Inferring the gas capacity of an imprint resist

A rigid mould seals nitrogen at p₀ = 100 kPa and T = 298 K in trenches of depth H = 60 nm and area fraction φ = 0.5. The resist, initially gas-free and outside the trenches, suffices to fill them over a residual layer h = 15 nm, so its mean thickness is L = h + φH = 45 nm. The equilibrium unfilled depth u (gas volume divided by trench opening area) is read before curing at three loads P, the absolute pressures on the mould. The readings, made up for this exercise, have independent errors of standard deviation σ = 0.2 nm.

Reading 1: P = 100 kPa, u = 13.1 nm
Reading 2: P = 300 kPa, u = 2.6 nm
Reading 3: P = 200 kPa, u = 6.5 nm

Find the solubility, the capillary pressure and the load that fills the trenches, with their uncertainties.

Model. The gas is ideal and isothermal. By Henry's law its dissolved concentration is k_H p_f, where p_f is the final gas pressure and k_H the solubility in mol/(m³ Pa). The resist is non-volatile and of fixed volume, and nothing escapes through mould, substrate or edges. The residual layer carries the whole load hydrostatically, so the liquid is at pressure P and p_f = P + p_c. The capillary pressure p_c is assumed independent of load and remaining gas volume.

With x = u/H and the gas constant R_g, conservation of nitrogen per unit area reads

φHp₀/(R_g T) = xφHp_f/(R_g T) + k_H p_f L,

so that

x = p₀/p_f − S, where S = k_H R_g T L/(φH). (1)

Gas remains whenever p₀/p_f exceeds S. Complete filling therefore requires

L ≥ φHp₀/(k_H R_g T p_f), (2)

with equality at the threshold load P* = p₀/S − p_c.

Inversion. Put p₁ = P₁ + p_c and ΔP = P₂ − P₁. Subtracting (1) for readings 1 and 2 eliminates S and leaves x₁ − x₂ = p₀ΔP/[p₁(p₁ + ΔP)], whose positive root is

p₁ = [√(ΔP² + 4p₀ΔP/(x₁ − x₂)) − ΔP]/2.

Then p_c = p₁ − P₁, S = p₀/p₁ − x₁ and k_H = SφH/(R_g T L).

Error propagation. Take the depths u as the sole source of error. To first order, (1) gives δx = −a δp_c − δS with a = p₀/p_f². Solving this for readings 1 and 2, with D = a₁ − a₂, gives

δp_c = (δx₂ − δx₁)/D, δS = (a₂δx₁ − a₁δx₂)/D.

With s = σ/H, the standard deviations are (√2)s/D and s√(a₁² + a₂²)/D. The model's parameters are thus

p_c = (153 ± 4) kPa,
S = 0.178 ± 0.005,
k_H = 4.78 × 10⁻⁵ mol/(m³ Pa), uncertain by 2.9 %.

Substituting δp_c and δS back gives the error of x predicted at any load up to the threshold:

δx = wδx₁ + (1 − w)δx₂, where w = (a − a₂)/D. (3)

Reading 3 tests the model. Its predicted depth is 6.36 nm, and the discrepancy of 0.14 nm lies within its standard deviation, σ√(1 + w² + (1 − w)²) = 0.25 nm.

Threshold. At P* the slope of x against load is −a*, with a* = S²/p₀, so δP* = δx/a*. Equation (3), with w = −0.16 there, gives the standard deviation (s/a*)√(w² + (1 − w)²), and the capacity condition (2) holds for loads from

P* = (410 ± 12) kPa

upward. The errors of p_c and S have the negative covariance −s²(a₁ + a₂)/D² and partly cancel in P*; treating them as independent would give the larger uncertainty 17 kPa.

The unfilled depth u from (1) is plotted against the load for p_c = 153 kPa and S = 0.178: the curve passes through readings 1 and 2 by construction, runs close to reading 3 and reaches zero at P* = 410 kPa. An insoluble gas (S = 0) at the same p_c would only be compressed and would leave a gap at every load. Below the threshold, dissolution lowers u by the constant amount SH = 10.7 nm, which is what lets a finite load fill the trenches.

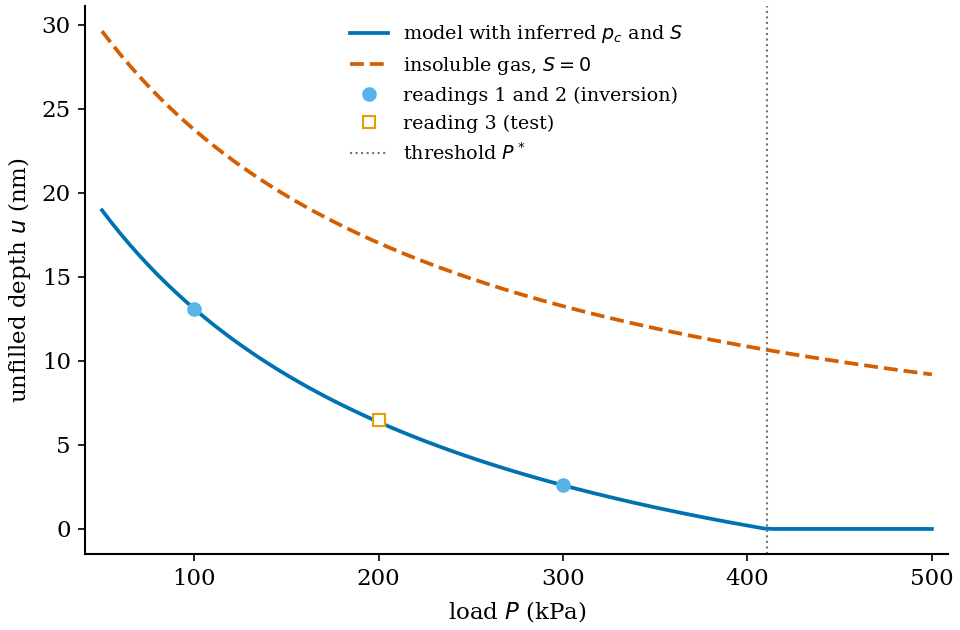

